# One-third-power salt law for silanolate on TEOS oxide

## Result and conventions

I treat TEOS oxide in sodium nitrate solution as a model surface: a flat wall at $z=0$, solution at $z>0$, with $N_s$ silanol sites per area. A number $\Gamma$ of them per area is ionised to silanolate, so the surface charge density is $-e\Gamma$. The claim is

$$\Gamma\simeq\Gamma_*=\left(\frac{N_s\,n\,10^{\,\mathrm{pH}-\mathrm{p}K}}{2\pi l_B}\right)^{1/3},\qquad l_B=\frac{e^2}{4\pi\varepsilon kT},$$

for weak ionisation, $\theta=\Gamma/N_s\ll1$, and high charge, $2\pi l_B\Gamma^2\gg n$.

My conventions:

- $n$ is the number density of monovalent cations in the bulk, and by neutrality also that of the monovalent anions. It includes the sodium of the base that sets the pH. Where the nitrate supplies nearly all of it, $n$ is the salt concentration.
- $\varepsilon$ is the absolute permittivity of the solution, and the electric potential $\psi$ is zero in the bulk.
- pH refers to the bulk, and $K$ is the intrinsic constant of $\mathrm{SiOH}\rightleftharpoons\mathrm{SiO^-}+\mathrm{H^+}$, with $\mathrm{p}K=-\log_{10}K$. Activities are ideal and relative to 1 mol/L.

## Route 1: surface potential and mass action

I write $y=-e\psi/kT$, which is positive near the negative wall. Boltzmann's distribution gives cation and anion densities $ne^{y}$ and $ne^{-y}$. Poisson's equation becomes

$$\frac{d^2y}{dz^2}=8\pi l_B n\sinh y .$$

I multiply by $2\,dy/dz$ and integrate in from the bulk, where $y$ and its slope vanish:

$$\left(\frac{dy}{dz}\right)^2=16\pi l_B n(\cosh y-1)=32\pi l_B n\sinh^2\frac y2 .$$

With no field inside the oxide, Gauss's law at the wall gives $dy/dz=-4\pi l_B\Gamma$. Let $y_0=y(0)$. Then

$$2\pi l_B\Gamma^2=4n\sinh^2\frac{y_0}{2}=n\,e^{y_0}\left(1-e^{-y_0}\right)^2. \tag{1}$$

The wall potential also enriches protons: their activity there is $10^{-\mathrm{pH}}e^{y_0}$. Mass action at the wall reads

$$\frac{\Gamma}{N_s-\Gamma}=10^{\,\mathrm{pH}-\mathrm{p}K}e^{-y_0}. \tag{2}$$

Multiplying (1) by (2) removes the growing exponential. After multiplication by $N_s-\Gamma=N_s(1-\theta)$ I have

$$\Gamma^3=\Gamma_*^3\,(1-\theta)\left(1-e^{-y_0}\right)^2. \tag{3}$$

No limit has been taken yet. High charge means that the left side of (1) is much larger than $n$, hence $e^{y_0}\gg1$. With $\theta\ll1$ as well, both brackets in (3) tend to 1 and $\Gamma\to\Gamma_*$.

The cube has a plain origin. Screening makes the proton enrichment grow as $\Gamma^2/n$, and mass action makes $\Gamma$ inversely proportional to that enrichment. So $\Gamma\propto n/\Gamma^2$ at fixed pH.

## Route 2: minimum of the free energy

Here I use neither a surface potential nor the Poisson–Boltzmann equation. I look for the charge that minimises the grand potential per area, starting from a fully protonated wall.

**Diffuse layer at fixed $\Gamma$.** Let $\rho_+$ and $\rho_-$ be any trial cation and anion densities. The charge not yet screened at distance $z$, counted in elementary charges per area, is

$$q(z)=\Gamma-\int_0^z(\rho_+-\rho_-)\,dz',\qquad q(\infty)=0 .$$

By Gauss's law the field has magnitude $e|q|/\varepsilon$, so its energy density is $2\pi l_B q^2$ in units of $kT$. Adding the ideal free energy of ions exchanged with the bulk gives

$$\frac{F}{kT}=\int_0^\infty f\,dz,\qquad f=2\pi l_Bq^2+\sum_{\pm}\left[\rho_\pm\ln\frac{\rho_\pm}{n}-\rho_\pm+n\right].$$

I now define a function $u(q)$, with the sign of $q$, by

$$2n(\cosh u-1)=2\pi l_Bq^2 . \tag{4}$$

For any fixed $u$, the expression $\rho_+\ln(\rho_+/n)-\rho_+-u\rho_+$ is convex in $\rho_+$ and has its minimum $-ne^{u}$ at $\rho_+=ne^{u}$. The anion term with $+u\rho_-$ likewise has the minimum $-ne^{-u}$. Therefore

$$f-u(\rho_+-\rho_-)\ \ge\ 2\pi l_Bq^2+2n-2n\cosh u=0 .$$

Since $\rho_+-\rho_-=-dq/dz$, the integral of this bound depends on the end points alone:

$$\frac{F}{kT}\ \ge\ \int_0^\infty u(q)\left(-\frac{dq}{dz}\right)dz=\int_0^\Gamma u(q)\,dq .$$

Equality holds for $\rho_\pm=ne^{\pm u(q)}$. This profile exists: it obeys $dq/dz=-2n\sinh u(q)$, which carries $q$ from $\Gamma$ down to zero as $z\to\infty$. The right side is thus the minimum. Equation (4) is the same as $q=s\sinh(u/2)$ with $s=\sqrt{2n/(\pi l_B)}$, so

$$\frac{F_{\min}}{kT}=2\Gamma\,\mathrm{arsinh}\frac{\Gamma}{s}-2\sqrt{\Gamma^2+s^2}+2s .$$

**Sites.** Ionising a site and releasing its proton to the bulk costs $(\mathrm{p}K-\mathrm{pH})\ln10$ in units of $kT$. With ideal mixing of ionised and neutral sites, the total is

$$\frac{G}{kT}=\Gamma\ln\theta+(N_s-\Gamma)\ln(1-\theta)-\Gamma(\mathrm{pH}-\mathrm{p}K)\ln10+\frac{F_{\min}}{kT}.$$

Because $dF_{\min}/d\Gamma=kT\,u(\Gamma)$, the stationary condition is

$$\ln\frac{\theta}{1-\theta}+u(\Gamma)=(\mathrm{pH}-\mathrm{p}K)\ln10 . \tag{5}$$

The left side rises with $\Gamma$, so there is one stationary point and it is a minimum.

**Limit.** For $2\pi l_B\Gamma^2\gg n$, equation (4) gives $e^{u}\simeq2\pi l_B\Gamma^2/n$. For $\theta\ll1$ the first logarithm is $\ln(\Gamma/N_s)$. Equation (5) becomes

$$\ln\frac{\Gamma}{N_s}+\ln\frac{2\pi l_B\Gamma^2}{n}=(\mathrm{pH}-\mathrm{p}K)\ln10 ,$$

and exponentiating gives $\Gamma=\Gamma_*$ again. In this route the power of three is one power from the mixing of sites and two from the cost of confining the counterions.

## Removal rate and a model case

I take the removal rate as $\mathcal R=k_r\Gamma$, with $k_r$ independent of $n$ and pH at fixed pressure and speed. Then

$$\frac{\mathcal R_2}{\mathcal R_1}=\left(\frac{n_2}{n_1}\right)^{1/3}10^{(\mathrm{pH}_2-\mathrm{pH}_1)/3}.$$

A tenfold rise in $n$ at fixed pH multiplies the rate by 2.15. So does one pH unit at fixed $n$.

To see how far a concrete case sits from the limit, I differentiate the logarithm of (2) and $\Gamma=s\sinh(y_0/2)$ at fixed pH:

$$\frac{d\ln\Gamma}{1-\theta}=-dy_0,\qquad d\ln\Gamma=\tfrac12\,d\ln n+\tfrac12\coth\frac{y_0}{2}\,dy_0 .$$

Eliminating $dy_0$ gives the local salt exponent

$$m=\frac{d\ln\Gamma}{d\ln n}=\frac{1-\theta}{2(1-\theta)+\coth(y_0/2)} .$$

It tends to $1/3$ in the double limit. Otherwise it lies below $1/3$, because $\coth(y_0/2)>1>1-\theta$.

My case is pH 9, 300 K and a total cation concentration of 10 mol/m³. I assume $N_s=$ 5 nm⁻², $\mathrm{p}K=$ 8 and a relative permittivity of 80. These three are model parameters, so the table describes the model.

| Quantity | Value |
|---|---|
| $l_B$ | 0.696 nm |
| $\Gamma_*$, limiting law | 0.410 nm⁻² |
| $\Gamma$, from (1) and (2) | 0.396 nm⁻² |
| Ionised fraction $\theta$ | 0.0793 |
| Surface potential | −123 mV |
| Local exponent $m$ | 0.322 |
| Factor in $\Gamma$ for tenfold $n$, from (1) and (2) | 2.07 |

The limiting law overestimates $\Gamma$, as (3) requires, since both of its brackets are below 1.

The gap between the limiting law and the full solution widens as the cation concentration rises. The curves give $\Gamma_*$ and the $\Gamma$ that solves (1) and (2) at pH 9 and pH 7, with $T=$ 300 K, $N_s=$ 5 nm⁻², $\mathrm{p}K=$ 8 and relative permittivity 80 held fixed. At equal concentration the relative gap is larger at the lower pH.

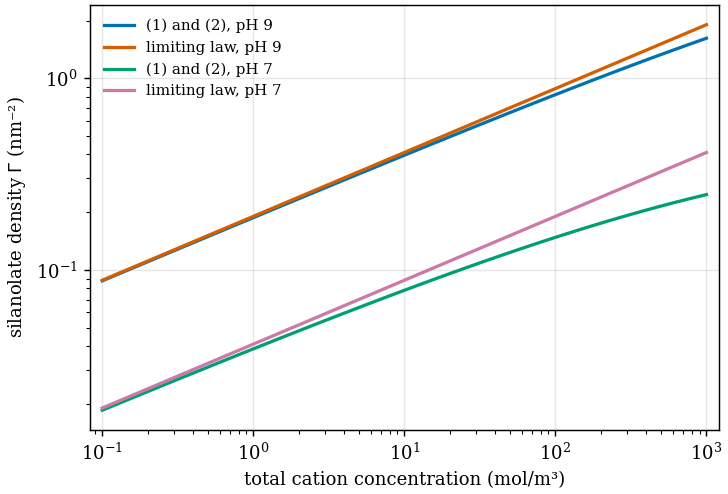

## What each route assumes

**Both routes.**

- The wall is flat and uniformly charged, and the oxide carries no field.
- The ions are monovalent points in a medium of uniform permittivity. They interact through the mean field alone.
- There is no Stern layer and no binding of sodium or nitrate to sites.
- One kind of silanol, with one $\mathrm{p}K$, loses a proton, and no site gains one.
- The one-third powers need $\theta\ll1$ and $e^{y_0}\gg1$ together. By (2), with $\theta\ll1$, the second condition is $\theta\ll10^{\,\mathrm{pH}-\mathrm{p}K}$.

**Route 1 alone.** I put in Boltzmann's distribution and applied mass action with the proton activity at the wall. This requires local equilibrium between the sites and the solution touching them.

**Route 2 alone.** I put in a minimum principle for the whole interface, ideal mixing of sites and ideal entropy of ions. Boltzmann's distribution is an output here, as the profile that reaches the bound. Mass action is also an output, as equation (5).

**The step to removal.** Both routes stop at $\Gamma$. The rate inherits the law through two further premises: $k_r$ is constant, and the surface stays at ionisation equilibrium during polishing.